# The 2s–2p resonance of Be: particle–hole parameters from two energies and an oscillator strength

## Problem

The table gives data for the excitations $2s^2\to 2s2p$ of Be. They are made for this exercise, and their errors are independent.

| Quantity | Value | Standard deviation |
|---|---|---|
| Singlet ($^1P$) excitation energy $\omega_S$ | 5.30 eV | 0.02 eV |
| Triplet ($^3P$) excitation energy $\omega_T$ | 2.70 eV | 0.05 eV |
| Absorption oscillator strength $f$ of the whole $^1P$ level | 1.40 | 0.03 |

Interpret the data in the following model. The $1s^2$ core is frozen and acts as a fixed spherical one-electron potential. Two electrons move in one real $2s$ orbital and three real $2p$ orbitals with a common radial function. The Hamiltonian $H$ is spin-free, and the reference $|\Phi\rangle$ is the Hartree–Fock determinant with $2s$ doubly occupied. All inferred values are parameters of this model.

1. Project the equation of motion of the polarisation propagator on the particle–hole manifold and obtain the time-dependent Hartree–Fock (TDHF) equations.
2. Show that the roots are paired, and that they are real if the energy Hessian is positive definite.
3. Express $\omega_S$, $\omega_T$ and $f$ through the integrals of the model.
4. Infer the parameters, and state which of them the data leave open.
5. Carry the errors of the data through to first order.
6. Find by how much the de-excitation operator fails to annihilate $|\Phi\rangle$.

**Conventions.** The variable $\omega$ is an energy. Indices $i,j$ label occupied and $a,b$ empty canonical spin orbitals, with orbital energies $\varepsilon$ and annihilation operators $c$. In the Coulomb integral $\langle pq|rs\rangle$ the orbitals $p,r$ belong to electron 1 and $q,s$ to electron 2, and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. Plain brackets $\langle\cdots\rangle$ denote expectation values in $|\Phi\rangle$, and $E_0=\langle H\rangle$.

## Solution

### 1. Projection of the equation of motion

Let $|0\rangle$ be the nondegenerate ground state of $H$, and let $|n\rangle$ be the excited states, with excitation energies $\omega_n$. For $\operatorname{Im}\omega>0$ the retarded propagator of two operators is

$$\langle\langle P;Q\rangle\rangle=\sum_n\left[\frac{\langle0|P|n\rangle\langle n|Q|0\rangle}{\omega-\omega_n}-\frac{\langle0|Q|n\rangle\langle n|P|0\rangle}{\omega+\omega_n}\right].\tag{1}$$

Multiplying by $\omega$ and using $\omega/(\omega\mp\omega_n)=1\pm\omega_n/(\omega\mp\omega_n)$ gives the equation of motion

$$\omega\langle\langle P;Q\rangle\rangle=\langle0|[P,Q]|0\rangle+\langle\langle[P,H];Q\rangle\rangle.\tag{2}$$

For each pair $\mu=(ai)$ define $q_\mu^\dagger=c_a^\dagger c_i$ and $q_\mu=c_i^\dagger c_a$, so that $q_\mu|\Phi\rangle=0$. Collect all $q_\mu$, followed by all $q_\mu^\dagger$, in a column $h$. The polarisation propagator in this manifold is the matrix $\Pi_{kl}=\langle\langle h_k;h_l^\dagger\rangle\rangle$.

Two approximations close Eq. (2). First, ground-state expectation values are taken in $|\Phi\rangle$. The commutator metric is then

$$\langle[h_k,h_l^\dagger]\rangle=\eta_{kl},\qquad \eta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Second, $[h_k,H]$ is replaced by a combination $\sum_l L_{kl}h_l$. Its coefficients are fixed by requiring that both expressions give the same expectation value when commuted with each $h_l^\dagger$. This means $L\eta=M$, with $M_{kl}=\langle[[h_k,H],h_l^\dagger]\rangle$.

Take $\mu=(ai)$ and $\nu=(bj)$. Expanding the double commutators, using $q_\mu|\Phi\rangle=0$ and applying the Slater–Condon rules gives

$$\langle[[q_\mu,H],q_\nu^\dagger]\rangle=\langle q_\mu Hq_\nu^\dagger\rangle-E_0\delta_{\mu\nu}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+\langle aj\|ib\rangle\equiv A_{\mu\nu},$$

$$\langle[[q_\mu,H],q_\nu]\rangle=-\langle q_\nu q_\mu H\rangle=-\langle ab\|ij\rangle\equiv-B_{\mu\nu}.$$

The other two blocks of $M$ are the complex conjugates of these. The matrix $A$ is Hermitian and $B$ is symmetric. Thus Eq. (2) becomes $\omega\Pi=\eta+M\eta\Pi$, and since $\eta^2=1$,

$$\Pi(\omega)=(\omega\eta-\mathcal H)^{-1},\qquad \mathcal H=\eta M\eta=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix}.$$

The poles of $\Pi$ are the roots of the **TDHF equations**

$$\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}1&0\\0&-1\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}.\tag{3}$$

### 2. Pairing and reality of the roots

Conjugate Eq. (3) and exchange its two rows. If the column $Z=(X,Y)$ belongs to $\omega$, then $\bar Z=(Y^*,X^*)$ belongs to $-\omega^*$. The roots are therefore paired.

Now rotate the reference into $e^{R}|\Phi\rangle$, with $R=\sum_\mu(\kappa_\mu q_\mu^\dagger-\kappa_\mu^*q_\mu)$. The term of the energy linear in $\kappa$ vanishes by Brillouin's theorem. The quadratic term $\tfrac12\langle[[H,R],R]\rangle$ contains the double commutators of part 1, so

$$E(\kappa)=E_0+\frac12\begin{pmatrix}\kappa\\\kappa^*\end{pmatrix}^{\dagger}\mathcal H\begin{pmatrix}\kappa\\\kappa^*\end{pmatrix}+O(\kappa^3).$$

Thus $\mathcal H$ is the Hessian of the Hartree–Fock energy. From Eq. (3) follows $Z^\dagger\mathcal HZ=\omega\,Z^\dagger\eta Z$, in which both quadratic forms are real. If $\mathcal H$ is positive definite, the left side is positive. Then $Z^\dagger\eta Z$ cannot vanish, and $\omega$ is real, nonzero and of the same sign as $Z^\dagger\eta Z$.

Under the same condition Eq. (3) is equivalent to the eigenvalue problem of the Hermitian matrix $\mathcal H^{-1/2}\eta\,\mathcal H^{-1/2}$, so its solutions are complete and can be chosen orthogonal in the metric $\eta$. Normalising the positive roots by $X^\dagger X-Y^\dagger Y=1$ gives

$$\Pi(\omega)=\sum_{\omega_n>0}\left[\frac{Z_nZ_n^\dagger}{\omega-\omega_n}-\frac{\bar Z_n\bar Z_n^\dagger}{\omega+\omega_n}\right].$$

Comparison with Eq. (1) identifies $X_\mu$ with the transition amplitude $\langle0|q_\mu|n\rangle$ and $Y_\mu$ with $\langle0|q_\mu^\dagger|n\rangle$.

### 3. The forward problem for Be

Write $s$ for the $2s$ orbital and $p$ for $2p_z$, and define

$$\Delta=\varepsilon_p-\varepsilon_s,\quad J=\langle sp|sp\rangle,\quad K=\langle sp|ps\rangle=\langle pp|ss\rangle,\quad d=\langle p|z|s\rangle.$$

The exchange integral $K$ is positive, because it is the Coulomb self-energy of the product of the two real orbitals. The phase of $p$ is chosen so that $d>0$.

Reflections in the coordinate planes remove all elements of $A$ and $B$ between different $p$ directions, and rotational symmetry makes the three directions equivalent. With $D=\Delta-J$, the two spin-conserving excitations of one direction give

$$A=\begin{pmatrix}D+K&K\\K&D+K\end{pmatrix},\qquad B=\begin{pmatrix}0&K\\K&0\end{pmatrix}.$$

The combinations $(q_\uparrow^\dagger\pm q_\downarrow^\dagger)/\sqrt2$ diagonalise both matrices. The upper sign gives the singlet and the lower sign one component of the triplet, whose other components follow by spin rotation.

| Channel | $A$ | $B$ | $A+B$ | $A-B$ |
|---|---|---|---|---|
| Singlet | $D+2\cdot K$ | $K$ | $D+3\cdot K$ | $D+K$ |
| Triplet | $D$ | $-K$ | $D-K$ | $D+K$ |

Both channels share the value $u=A-B=D+K$. In each channel the sum and the difference of the two rows of Eq. (3) read

$$(A+B)(X+Y)=\omega(X-Y),\qquad u(X-Y)=\omega(X+Y).$$

Hence $\omega^2=u(A+B)$, that is

$$\omega_S^2=u^2+2uK,\qquad \omega_T^2=u^2-2uK.\tag{4}$$

For $u>0$ and $\omega>0$, the normalisation $X^2-Y^2=1$ gives $(X+Y)^2=u/\omega$. Choosing $X+Y>0$,

$$X=\frac{u+\omega}{2\sqrt{u\omega}},\qquad Y=\frac{u-\omega}{2\sqrt{u\omega}}.\tag{5}$$

In the model space the sum of the electrons' $z$ coordinates is $\sqrt2\,d\,(q_S^\dagger+q_S)$, where $q_S^\dagger$ is the singlet combination. Its transition moment is therefore $\sqrt2\,d\,(X+Y)$. In the length form, each of the three singlet components contributes $2m\omega_S/3\hbar^2$ times the squared moment to the oscillator strength, with $m$ the electron mass. Their sum is

$$f=\frac{2m\omega_S}{\hbar^2}\,2d^2\,\frac{u}{\omega_S}=\frac{4mud^2}{\hbar^2}.\tag{6}$$

### 4. Inversion

The sum and the difference of Eqs. (4) give $\omega_S^2+\omega_T^2=2u^2$ and $\omega_S^2-\omega_T^2=4uK$. Since $\omega_S>\omega_T$ and $K>0$, the second relation selects $u>0$. The solution is then unique:

$$u=\sqrt{\frac{\omega_S^2+\omega_T^2}{2}},\quad K=\frac{\omega_S^2-\omega_T^2}{4u},\quad D=\frac{\omega_S^2+3\omega_T^2}{4u},\quad d=\hbar\sqrt{\frac{f}{4mu}}.\tag{7}$$

The data yield $u$ = 4.206 eV, $K$ = 1.236 eV, $D$ = 2.970 eV and $d$ = 1.505 $a_0$, where $a_0$ is the Bohr radius.

The orbital gap $\Delta$ and the direct integral $J$ enter Eqs. (4) and (6) through their difference $D$. Adding the same amount to both changes none of the three data, so **$\Delta$ and $J$ cannot be inferred separately**.

The eigenvalues of the Hessian are the values of $A\pm B$. They are $u$, then $D+3\cdot K=\omega_S^2/u$ = 6.679 eV, and the smallest one, $\lambda=D-K=\omega_T^2/u$ = 1.733 eV. These expressions are positive for any data with $\omega_S>\omega_T>0$. The stability of the fitted reference thus follows from the inversion and is no independent check of the model.

At fixed $D>0$, the square $\omega_T^2=D^2-K^2$ passes through zero together with $\lambda$ at $K=D$, and the triplet pair is imaginary for larger $K$. The fitted model has $K/D$ = 0.416.

### 5. Propagation of the errors

Differentiating the expression for $u$ in Eq. (7) gives

$$\delta u=\frac{\omega_S}{2u}\,\delta\omega_S+\frac{\omega_T}{2u}\,\delta\omega_T.$$

The relation $4uK=\omega_S^2-\omega_T^2$ gives $\delta K=(\omega_S\delta\omega_S-\omega_T\delta\omega_T)/2u-(K/u)\,\delta u$. Inserting $\delta u$ and using $\delta D=\delta u-\delta K$,

$$\delta K=\frac{\omega_S}{2u}\left(1-\frac Ku\right)\delta\omega_S-\frac{\omega_T}{2u}\left(1+\frac Ku\right)\delta\omega_T,$$

$$\delta D=\frac{\omega_S}{2u}\,\frac Ku\,\delta\omega_S+\frac{\omega_T}{2u}\left(2+\frac Ku\right)\delta\omega_T.$$

Let $\sigma_S$, $\sigma_T$ and $\sigma_f$ be the standard deviations of the data. Because the errors are independent, two functions $g$ and $g'$ of the energies have, to first order, the covariance

$$\operatorname{cov}(g,g')=\frac{\partial g}{\partial\omega_S}\frac{\partial g'}{\partial\omega_S}\,\sigma_S^2+\frac{\partial g}{\partial\omega_T}\frac{\partial g'}{\partial\omega_T}\,\sigma_T^2,$$

and $\sigma_g^2=\operatorname{cov}(g,g)$.

| $g$ | $\partial g/\partial\omega_S$ | $\partial g/\partial\omega_T$ | Value and standard deviation (eV) |
|---|---|---|---|
| $u$ | 0.630 | 0.321 | 4.206 ± 0.020 |
| $K$ | 0.445 | -0.415 | 1.236 ± 0.023 |
| $D$ | 0.185 | 0.736 | 2.970 ± 0.037 |

The triplet energy supplies the larger part of both variances, namely 84 % of $\sigma_K^2$ and 99 % of $\sigma_D^2$. Its error moves $D$ and $K$ in opposite directions, and their correlation coefficient is negative: $\operatorname{cov}(D,K)/\sigma_D\sigma_K$ = -0.88.

This covariance enters the error of the smallest Hessian eigenvalue,

$$\sigma_\lambda^2=\sigma_D^2+\sigma_K^2-2\operatorname{cov}(D,K),$$

which gives $\lambda$ = (1.733 ± 0.058) eV. Leaving out the covariance would give the smaller standard deviation 0.043 eV.

For the dipole integral, Eq. (7) gives $\delta d/d=\tfrac12(\delta f/f-\delta u/u)$. The errors of $f$ and $u$ are independent, so

$$\frac{\sigma_d}{d}=\frac12\sqrt{\frac{\sigma_f^2}{f^2}+\frac{\sigma_u^2}{u^2}},$$

and $d$ = (1.505 ± 0.017) $a_0$.

### 6. The de-excitation operator

The operator in the manifold that reproduces the amplitudes of a positive root through $\langle[h_k,O^\dagger]\rangle=Z_k$ is

$$O^\dagger=\sum_\mu\left(X_\mu q_\mu^\dagger-Y_\mu q_\mu\right),\qquad\langle[O,O^\dagger]\rangle=1.$$

It stands for $|n\rangle\langle0|$, whose adjoint annihilates $|0\rangle$ because $\langle n|0\rangle=0$. Acting on the reference, however, $O$ gives

$$O|\Phi\rangle=-\sum_\mu Y_\mu^*\,q_\mu^\dagger|\Phi\rangle,\qquad \big\|O|\Phi\rangle\big\|^2=Y^\dagger Y.$$

In the Be model, Eq. (5) makes this squared norm $(u-\omega)^2/4u\omega$. By Eq. (4) it vanishes if and only if $K=0$. The singlet–triplet splitting in the data therefore forces $O|\Phi\rangle\neq0$ in both channels.

To find the errors, write Eq. (5) as $X=\cosh t$ and $Y=-\sinh t$, with $t=\tfrac12\ln(\omega/u)$. Then $\delta Y=-\tfrac12X(\delta\omega/\omega-\delta u/u)$. Inserting $\delta u$ from part 5 gives

$$\delta Y_S=-\frac{X_S\,\omega_T^2}{4u^2}\,\delta\ell,\qquad \delta Y_T=\frac{X_T\,\omega_S^2}{4u^2}\,\delta\ell,\qquad \ell=\ln\frac{\omega_S}{\omega_T}.$$

A common scale error of the two energies thus drops out of the amplitudes. The independent errors give $\sigma_\ell=\sqrt{\sigma_S^2/\omega_S^2+\sigma_T^2/\omega_T^2}$ = 0.0189, and the standard deviation of $Y^2$ is $2|Y|\sigma_Y$.

| Channel | $X$ | $Y$ | Squared norm $Y^2$ |
|---|---|---|---|
| Singlet | 1.007 | -0.116 ± 0.002 | 0.0134 ± 0.0005 |
| Triplet | 1.025 | 0.223 ± 0.008 | 0.0499 ± 0.0034 |

Annihilation of the reference can be enforced by deleting $B$ from Eq. (3), which makes $X=1$ and $Y=0$. The forward relations then become $\omega_S=D+2\cdot K$, $\omega_T=D$ and $f=4m\omega_Sd^2/\hbar^2$. The same data now give $K$ = 1.30 eV, $D$ = 2.70 eV and $d$ = 1.34 $a_0$.

These values differ from the TDHF values by 2.8, 7.3 and 9.9 of the standard deviations of part 5, respectively. For each of the three parameters, deleting the coupling $B$ between excitations and de-excitations therefore changes the inferred value by more than the uncertainty that the data put on it.

Deleting $B$ raises both excitation energies for every $K>0$, as the plot against $K$ shows for $D$ fixed at its TDHF value of 2.970 eV. The data lie on the TDHF curves at $K$ = 1.236 eV and below the straight lines $D+2\cdot K$ and $D$, so the model without $B$ needs other parameters to reproduce them. Without $B$ the triplet energy does not depend on $K$, whereas the TDHF triplet root falls to zero at $K=D$ and is imaginary beyond it.

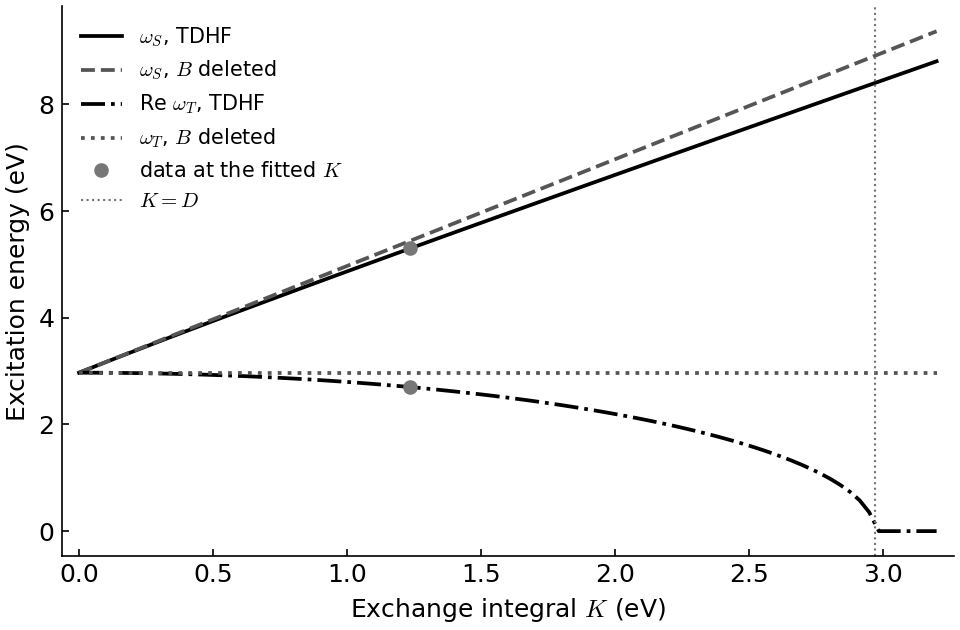

